\section{Dislocation populations from the tilt of a relaxed layer}

\textbf{Problem.} A stress-free SiGe layer with $30\,\%$ Ge lies on Si whose surface normal is inclined from $[001]$ towards $[110]$ by $\theta$. The following readings, with standard errors, are made for this exercise and rounded as data are:
\begin{itemize}
\item miscut $\theta=2.0^\circ\pm 0.1^\circ$;
\item excess of the layer's lattice parameter over that of Si, as a fraction of the latter, $e=(1.15\pm 0.02)\,\%$;
\item tilt of the layer's $[001]$ axis from that of Si, positive towards $[110]$, $\phi=0.30^\circ\pm 0.01^\circ$.
\end{itemize}
Find the strain $\delta$ relaxed by the misfit lines along $[1\bar10]$, the fractions of these lines with each sign of out-of-plane Burgers component, and the errors of both results.

\textbf{Burgers content.} Let $x$ point along $[110]$ and $z$ along $[001]$ of Si, whose lattice parameter is $a$. All lines of the array are $60^\circ$ dislocations that relieve the misfit. A fraction $p$ has $b_z=-a/2$, as in $\mathbf b=\tfrac a2[10\bar1]$, and the fraction $1-p$ has $b_z=+a/2$, as in $\tfrac a2[101]$. Every line has $b_x=a/(2\sqrt2)$. The screw components are taken to cancel within each population. With $\rho$ lines per unit length along $x$, the content per unit length is
\begin{equation}
B_x=\rho b_x\equiv\delta,\qquad B_z=\rho\,(1-2p)\frac a2=-\sqrt2\,(2p-1)\,\delta .
\end{equation}

\textbf{Closure at the interface.} To first order in $e$ and $\phi$, the layer's distortion relative to Si in the $xz$ plane is an isotropic stretch plus a rotation. The interface vector that advances by one unit along $x$ is $\mathbf t=(1,-m)$, with $m=\tan\theta$. The other misfit array is taken to run parallel to $\mathbf t$, so $\mathbf t$ crosses none of its lines. With Burgers vectors signed so that their sum equals the relative displacement of the layer along $\mathbf t$,
\begin{equation}
\begin{pmatrix}e&\phi\\-\phi&e\end{pmatrix}\begin{pmatrix}1\\-m\end{pmatrix}
=\begin{pmatrix}e-\phi m\\-\phi-em\end{pmatrix}
=\begin{pmatrix}B_x\\B_z\end{pmatrix}.
\end{equation}
Hence
\begin{equation}
\delta=e-\phi m,\qquad \phi=\sqrt2\,(2p-1)\,\delta-em .
\end{equation}
For $m=0$ the tilt has magnitude $\sqrt2\,|2p-1|\,\delta$. The miscut adds $-em$, a tilt away from the surface normal when $e>0$.

\textbf{Inversion.} Dividing the two components and using the addition theorem of the tangent gives
\begin{equation}
p=\frac12\left(1+\frac r{\sqrt2}\right),\qquad
r=\frac{\phi+em}{e-\phi m}=\tan\!\left(\theta+\arctan\frac\phi e\right).
\end{equation}
The miscut term is $-0.023^\circ$, which leaves $0.323^\circ$ for the dislocations. The data then give $\delta=1.132\,\%$ and $p=0.676$.

The inversion for $p$ is plotted against the tilt $\phi$ at fixed $e=1.15\,\%$, for the given miscut, for no miscut and for $\theta=6^\circ$. At a given tilt, a larger miscut means a larger $p$. Equal populations leave the layer untilted only without a miscut; otherwise they correspond to the negative tilt $\phi=-em$.

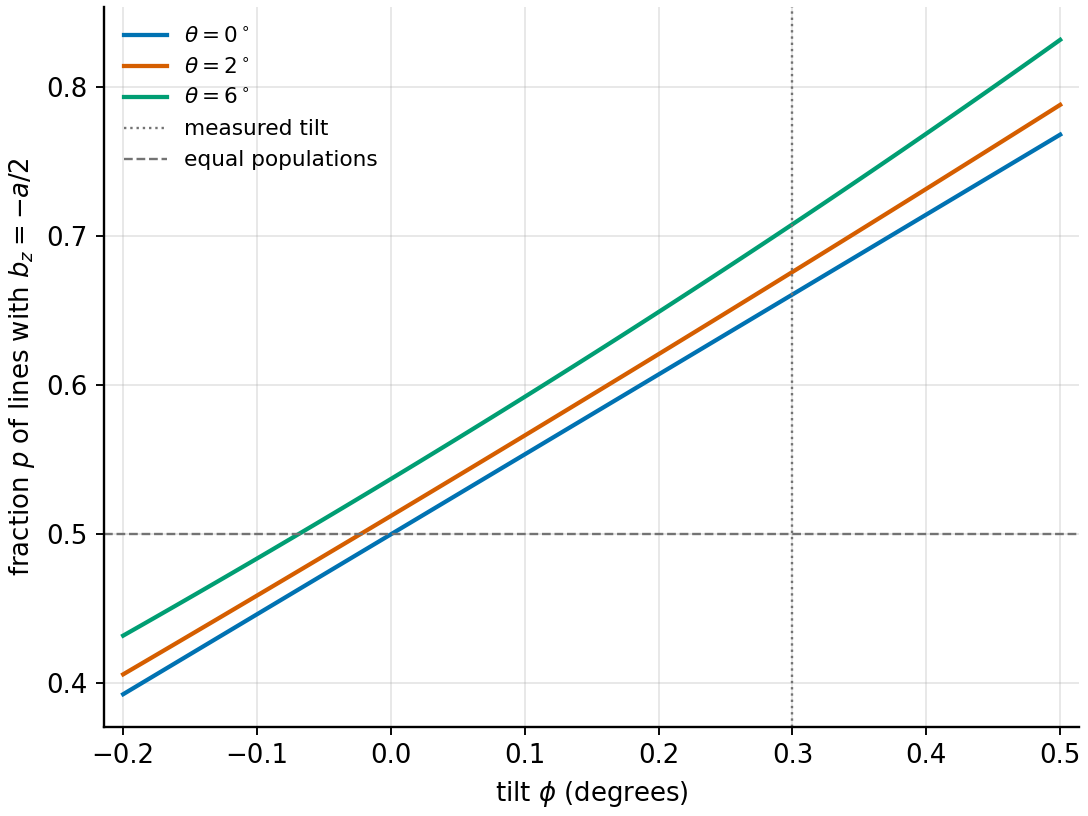

\textbf{Errors.} For small independent errors, with angles in radians, differentiation gives
\begin{equation}
\sigma_p=\frac{1+r^2}{2\sqrt2}\left[\sigma_\theta^2+\frac{e^2\sigma_\phi^2+\phi^2\sigma_e^2}{(e^2+\phi^2)^2}\right]^{1/2},
\end{equation}
\begin{equation}
\sigma_\delta=\left[\sigma_e^2+m^2\sigma_\phi^2+\phi^2(1+m^2)^2\sigma_\theta^2\right]^{1/2}.
\end{equation}
In $\sigma_p$ the tilt reading contributes the largest of the three terms; in $\sigma_\delta$ the strain reading does.

\textbf{Answer.} The relaxed strain is $\delta=(1.132\pm 0.020)\,\%$. The fraction of lines with $b_z=-a/2$ is $p=0.676\pm 0.006$, and the fraction with $b_z=+a/2$ is $0.324$, with the same error.